\section*{The Kirkwood--Buff fluctuation theorem: problems and solutions}

\paragraph{Premises and notation.}
A classical fluid is in equilibrium at temperature $T$, in a single homogeneous and isotropic phase, with no external field. Boltzmann's constant is $k$, and $\beta=1/kT$. Species $i$ has number density $\rho_i$ and chemical potential $\mu_i$ per molecule. The position of a molecule is its centre of mass, and distribution functions are averaged over orientations. The pair distribution functions $g_{ij}(r)$ are those of the infinite fluid, and $h_{ij}=g_{ij}-1$ is taken to be absolutely integrable over space. For a vessel of volume $V\to\infty$, the contributions of the walls to the mean numbers, to their derivatives and to their covariances are taken to vanish relative to $V$.

\subsection*{Problem 1. Fluctuations as a response}

A vessel of fixed volume $V$ exchanges energy and molecules with a reservoir. Express the covariance $C_{ij}=\langle N_iN_j\rangle-\langle N_i\rangle\langle N_j\rangle$ of the molecule numbers as a derivative of $\langle N_i\rangle$.

\paragraph{Solution.}
Let $Q_{\mathbf N}(V,T)$ be the canonical partition function for the numbers $\mathbf N=(N_1,N_2,\dots)$. The grand partition function is
\begin{equation}
\Xi=\sum_{\mathbf N}Q_{\mathbf N}\exp\Big(\beta\sum_l\mu_lN_l\Big),
\end{equation}
and each term divided by $\Xi$ is the probability of its $\mathbf N$. The operation $kT\,\partial/\partial\mu_i$ multiplies each term by $N_i$, so
\begin{equation}
\langle N_i\rangle=\frac{kT}{\Xi}\frac{\partial\Xi}{\partial\mu_i},\qquad
\langle N_iN_j\rangle=\frac{(kT)^2}{\Xi}\frac{\partial^2\Xi}{\partial\mu_i\,\partial\mu_j}.
\end{equation}
Apply $kT\,\partial/\partial\mu_j$ to the first expression. The derivative of $\partial\Xi/\partial\mu_i$ gives $\langle N_iN_j\rangle$, and the derivative of $1/\Xi$ gives $-\langle N_i\rangle\langle N_j\rangle$. Hence
\begin{equation}\label{eq:response}
C_{ij}=kT\left(\frac{\partial\langle N_i\rangle}{\partial\mu_j}\right)_{T,V,\mu'},
\end{equation}
where $\mu'$ stands for all chemical potentials other than $\mu_j$.

\subsection*{Problem 2. Fluctuations from pair correlations}

(a) An imaginary sphere of radius $R$ and volume $v$, the window, is drawn in the infinite fluid. Express the covariance of the numbers inside it through $h_{ij}$, as a single radial integral. (b) What does the same counting give for the whole of a closed vessel?

\paragraph{Solution.}
(a) The pair density counts ordered pairs of distinct molecules, $m$ of species $i$ and $n$ of species $j$:
\begin{equation}
\rho^{(2)}_{ij}(\mathbf r,\mathbf r')=\Big\langle\sum_{m\in i}\ \sum_{n\in j,\ n\ne m}\delta(\mathbf r-\mathbf r_m)\,\delta(\mathbf r'-\mathbf r_n)\Big\rangle .
\end{equation}
In the infinite fluid it defines $g_{ij}$ by $\rho^{(2)}_{ij}=\rho_i\rho_j\,g_{ij}(|\mathbf r-\mathbf r'|)$. A region contains $N_iN_j$ such pairs for $i\ne j$ and $N_i(N_i-1)$ for $i=j$. Therefore
\begin{equation}\label{eq:count}
\int_v\!\int_v\rho^{(2)}_{ij}\,d^3r\,d^3r'=\langle N_iN_j\rangle-\delta_{ij}\langle N_i\rangle .
\end{equation}
Subtracting $\langle N_i\rangle\langle N_j\rangle=\rho_i\rho_jv^2$ and dividing by $v$ gives
\begin{equation}\label{eq:window}
\frac{C_{ij}}{v}=\rho_i\delta_{ij}+\rho_i\rho_jG_{ij}(R),\qquad
G_{ij}(R)=\frac1v\int_v\!\int_v h_{ij}(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .
\end{equation}
For a fixed separation vector of length $r\le2R$, both points lie in the window when the first lies in the overlap of two spheres whose centres are $r$ apart. The overlap consists of two equal caps and makes up the fraction
\begin{equation}
w(r)=\frac{2}{v}\int_{r/2}^{R}\pi(R^2-z^2)\,dz=1-\frac{3r}{4R}+\frac{r^3}{16R^3}
\end{equation}
of the window; for $r>2R$, $w=0$. Thus
\begin{equation}\label{eq:GR}
G_{ij}(R)=\int_0^{2R}h_{ij}(r)\,w(r)\,4\pi r^2\,dr .
\end{equation}

(b) In a closed vessel the total numbers are fixed. With the local densities $\rho_i(\mathbf r)$, which integrate to $N_i$, Eq.~\eqref{eq:count} becomes
\begin{equation}
\int_V\!\int_V\big[\rho^{(2)}_{ij}(\mathbf r,\mathbf r')-\rho_i(\mathbf r)\rho_j(\mathbf r')\big]\,d^3r\,d^3r'=-\delta_{ij}N_i ,
\end{equation}
whatever the forces. This integral carries no information about the interactions, which is why the window is drawn in a fluid that is already infinite.

\subsection*{Problem 3. The theorem}

(a) Combine Problems 1 and 2 in the limit of large volume. (b) For one component, relate the result to the isothermal compressibility $\kappa_T=\rho^{-1}(\partial\rho/\partial p)_T$, where $p$ is the pressure.

\paragraph{Solution.}
(a) The weight satisfies $0\le w\le1$ and tends to $1$ at each fixed $r$ as $R\to\infty$. Since $h_{ij}$ is absolutely integrable, the dominated convergence theorem turns Eq.~\eqref{eq:GR} into the Kirkwood--Buff integral
\begin{equation}\label{eq:G}
G_{ij}=\lim_{R\to\infty}G_{ij}(R)=\int_0^\infty\big[g_{ij}(r)-1\big]\,4\pi r^2\,dr .
\end{equation}
By the premise on the walls, a large open vessel has the same covariance per volume as a large window, and $\langle N_i\rangle/V\to\rho_i$. Equations~\eqref{eq:response} and \eqref{eq:window} then give the fluctuation theorem,
\begin{equation}\label{eq:KB}
\boxed{\lim_{V\to\infty}\frac{\langle N_iN_j\rangle-\langle N_i\rangle\langle N_j\rangle}{V}
=\rho_i\delta_{ij}+\rho_i\rho_jG_{ij}
=kT\left(\frac{\partial\rho_i}{\partial\mu_j}\right)_{T,\mu'}}
\end{equation}
The mean density of species $j$ at distance $r$ from a molecule of species $i$ is $\rho_jg_{ij}(r)$. Hence $\rho_jG_{ij}$ is the mean excess number of $j$ molecules around that molecule, relative to the uniform fluid.

(b) At fixed $T$ the Gibbs--Duhem relation reads $dp=\rho\,d\mu$, so
\begin{equation}
\left(\frac{\partial\rho}{\partial\mu}\right)_T=\rho\left(\frac{\partial\rho}{\partial p}\right)_T=\rho^2\kappa_T .
\end{equation}
Insert this in Eq.~\eqref{eq:KB} and divide by $\rho$. With $S$ denoting the large-volume ratio of the variance of $N$ to its mean,
\begin{equation}\label{eq:comp}
\boxed{S=1+\rho G=\rho kT\kappa_T}
\end{equation}
A variance cannot be negative, so $G\ge-1/\rho$. An ideal gas has $G=0$ and $S=1$.

\subsection*{Problem 4. A check on a dilute mixture}

Molecules interact through central pair potentials $u_{ij}(r)$ with finite integrals $I_{ij}=\int_0^\infty(e^{-\beta u_{ij}}-1)\,4\pi r^2\,dr$. Evaluate the structural and the thermodynamic side of Eq.~\eqref{eq:KB} separately, to second order in the activities. For one component, relate $G$ to the second virial coefficient $B_2$.

\paragraph{Solution.}
The activity is $z_i=q_i(T)e^{\beta\mu_i}$, where $q_i$ is the partition function of one molecule per volume. Thus $kT\,\partial/\partial\mu_j=z_j\,\partial/\partial z_j$. The states with up to two molecules give
\begin{equation}
\Xi=1+V\sum_iz_i+\frac12\sum_{i,j}z_iz_j\int_V\!\int_Ve^{-\beta u_{ij}}\,d^3r\,d^3r'+O(z^3).
\end{equation}
Taking the logarithm subtracts $V^2$ from each double integral. For large $V$,
\begin{equation}\label{eq:virial}
\beta p=\frac{\ln\Xi}{V}=\sum_iz_i+\frac12\sum_{i,j}z_iz_jI_{ij}+O(z^3).
\end{equation}
One differentiation gives $\rho_i=z_i+z_i\sum_lz_lI_{il}+O(z^3)$, and a second gives
\begin{equation}
kT\frac{\partial\rho_i}{\partial\mu_j}=\rho_i\delta_{ij}+z_iz_jI_{ij}+O(z^3).
\end{equation}
On the structural side, the two-molecule states give $\rho^{(2)}_{ij}=z_iz_je^{-\beta u_{ij}}+O(z^3)$. Subtracting $\rho_i\rho_j=z_iz_j+O(z^3)$ and integrating over the separation yields $\rho_i\rho_jG_{ij}=z_iz_jI_{ij}+O(z^3)$. The two sides agree.

For one component, $z=\rho-I\rho^2+O(\rho^3)$ turns Eq.~\eqref{eq:virial} into $\beta p=\rho+B_2\rho^2+O(\rho^3)$ with $B_2=-I/2$. Hence $G\to-2B_2$ as $\rho\to0$.

\subsection*{Problem 5. A model of carbon dioxide near its critical density}

Model carbon dioxide at $T=310$~K as a van der Waals fluid,
\begin{equation}\label{eq:vdw}
p=\frac{\rho kT}{1-b\rho}-a\rho^2 ,
\end{equation}
with the assumed parameters $a=6.2$~meV\,nm$^3$ and $b=0.07$~nm$^3$. All numbers below belong to this model. (a) Find the critical point and $S$ along the isotherm. (b) Locate the maximum of $S$. (c) Evaluate $S$, $G$ and $\kappa_T$ at the critical density and on either side of it.

\paragraph{Solution.}
(a) The conditions $\partial p/\partial\rho=0$ and $\partial^2p/\partial\rho^2=0$ read $kT/(1-b\rho)^2=2a\rho$ and $bkT/(1-b\rho)^3=a$. Their ratio gives $1-b\rho=2b\rho$, so
\begin{equation}
\rho_c=\frac1{3b}=4.76\ \mathrm{nm^{-3}},\qquad
T_c=\frac{8a}{27kb}=304.5\ \mathrm K .
\end{equation}
Equation~\eqref{eq:comp} is equivalent to $1/S=\beta(\partial p/\partial\rho)_T$. With $y=\rho/\rho_c$ and $t=T/T_c=1.0179$,
\begin{equation}\label{eq:S}
\frac1S=\frac1{(1-b\rho)^2}-\frac{2a\rho}{kT}=\frac{9}{(3-y)^2}-\frac{9y}{4t},\qquad 0<y<3 .
\end{equation}

(b) The right side is convex in $y$, and its derivative $18/(3-y)^3-9/(4t)$ vanishes at $(3-y)^3=8t$. The minimum of $1/S$ is therefore $27(t^{1/3}-1)/(4t)$. It is positive because $t>1$, so the whole isotherm is mechanically stable. The maximum of $S$ lies slightly below the critical density:
\begin{equation}
y_{\max}=3-2t^{1/3}=0.988,\qquad
S_{\max}=\frac{4t}{27(t^{1/3}-1)}=25.4.
\end{equation}

(c) At $y=1$, Eqs.~\eqref{eq:S} and \eqref{eq:comp} give
\begin{equation}\label{eq:crit}
S=\frac{4T}{9(T-T_c)}=25.2,\qquad
G=\frac{S-1}{\rho_c}=5.09\ \mathrm{nm^3},
\end{equation}
and $\kappa_T=S/(\rho_ckT)=1.24$~MPa$^{-1}$. The variance of $N$ and the compressibility are both 25.2 times those of an ideal gas of the same density and temperature. Each molecule is surrounded by a mean excess of $\rho_cG=24.2$ others.

Expanding Eq.~\eqref{eq:vdw} gives $B_2=b-a/kT$. By Problem 4 the dilute gas has $G=2(a/kT-b)=0.324$~nm$^3$, so the value at the critical density is larger by a factor of 15.7. Along the isotherm:

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho/\rho_c$ & $S$ & $G$ (nm$^3$) & $\kappa_T$ (MPa$^{-1}$)\\
\hline
$1/2$ & 2.99 & $0.834$ & 0.293\\
$3/4$ & 8.33 & $2.05$ & 0.545\\
$1$ & 25.2 & $5.09$ & 1.24\\
$5/4$ & 5.69 & $0.788$ & 0.223\\
$2$ & 0.218 & $-0.0821$ & 0.00536\\
\hline
\end{tabular}
\end{center}

At $2\rho_c$ the integral $G$ is negative: a molecule has a net deficit of neighbours, and the fluctuations are smaller than those of an ideal gas.

The density runs from zero to $2\rho_c$ in the plot of $S$ from Eq.~\eqref{eq:S}, drawn at $T=310$~K and, with the same $a$ and $b$, at 330~K and 400~K. The peak just below $\rho_c$ reaches $S_{\max}=25.4$ at 310~K, and it becomes lower and moves to smaller density as the temperature rises. At high density each isotherm falls through the ideal-gas value $S=1$, where $G$ changes sign.

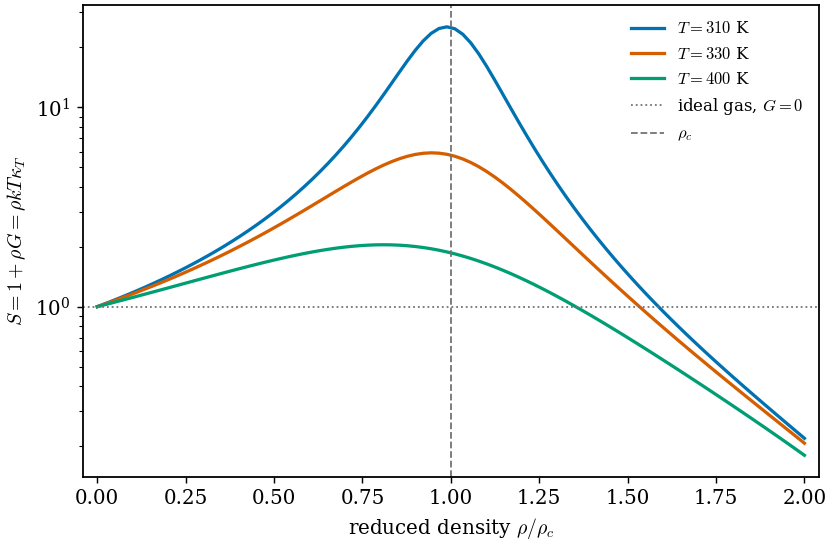

\subsection*{Problem 6. Counting molecules in a finite window}

For the model carbon dioxide at $\rho_c$ and 310~K, assume $h(r)=(A/r)\,e^{-r/\xi}$ for all $r>0$, with an assumed correlation length $\xi=1.5$~nm. (a) Fix $A$. (b) Find the relative fluctuation of the number of molecules in a window of radius $R=5$~nm. (c) At what radius does $G(R)/G$ reach 0.95?

\paragraph{Solution.}
(a) Equation~\eqref{eq:G} gives $G=4\pi A\xi^2$. With $G$ from Eq.~\eqref{eq:crit}, the theorem requires $A=G/(4\pi\xi^2)=0.180$~nm.

(b) Put $u=r/\xi$ and $x=R/\xi$ in Eq.~\eqref{eq:GR}. Integration by parts yields
\begin{equation}\label{eq:F}
\begin{aligned}
F(x)=\frac{G(R)}{G}&=\int_0^{2x}u\,e^{-u}\Big(1-\frac{3u}{4x}+\frac{u^3}{16x^3}\Big)du\\
&=1-\frac{3}{2x}+\frac{3}{2x^3}\Big[1-(1+x)^2e^{-2x}\Big].
\end{aligned}
\end{equation}
The window holds $\langle N\rangle=4\pi R^3\rho_c/3=2493$ molecules on average, and $F=0.590$. By Eq.~\eqref{eq:window},
\begin{equation}
\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}=1+(S-1)F=15.3.
\end{equation}
The standard deviation of $N$ is thus 7.8\,\% of the mean, compared with 2.0\,\% for an ideal gas.

(c) Since $h>0$ and $w$ grows with $R$ at each $r<2R$, $F$ increases monotonically towards $1$. Its leading deficit, $3\xi/(2R)$, is proportional to the ratio of the window's surface to its volume. Solving $F(x)=0.95$ with Eq.~\eqref{eq:F} gives $x=30.0$, or $R=44.9$~nm. In a window of that radius the ratio of variance to mean is 24.0, and it rises to the Kirkwood--Buff value $1+\rho_cG=25.2$ as $R\to\infty$.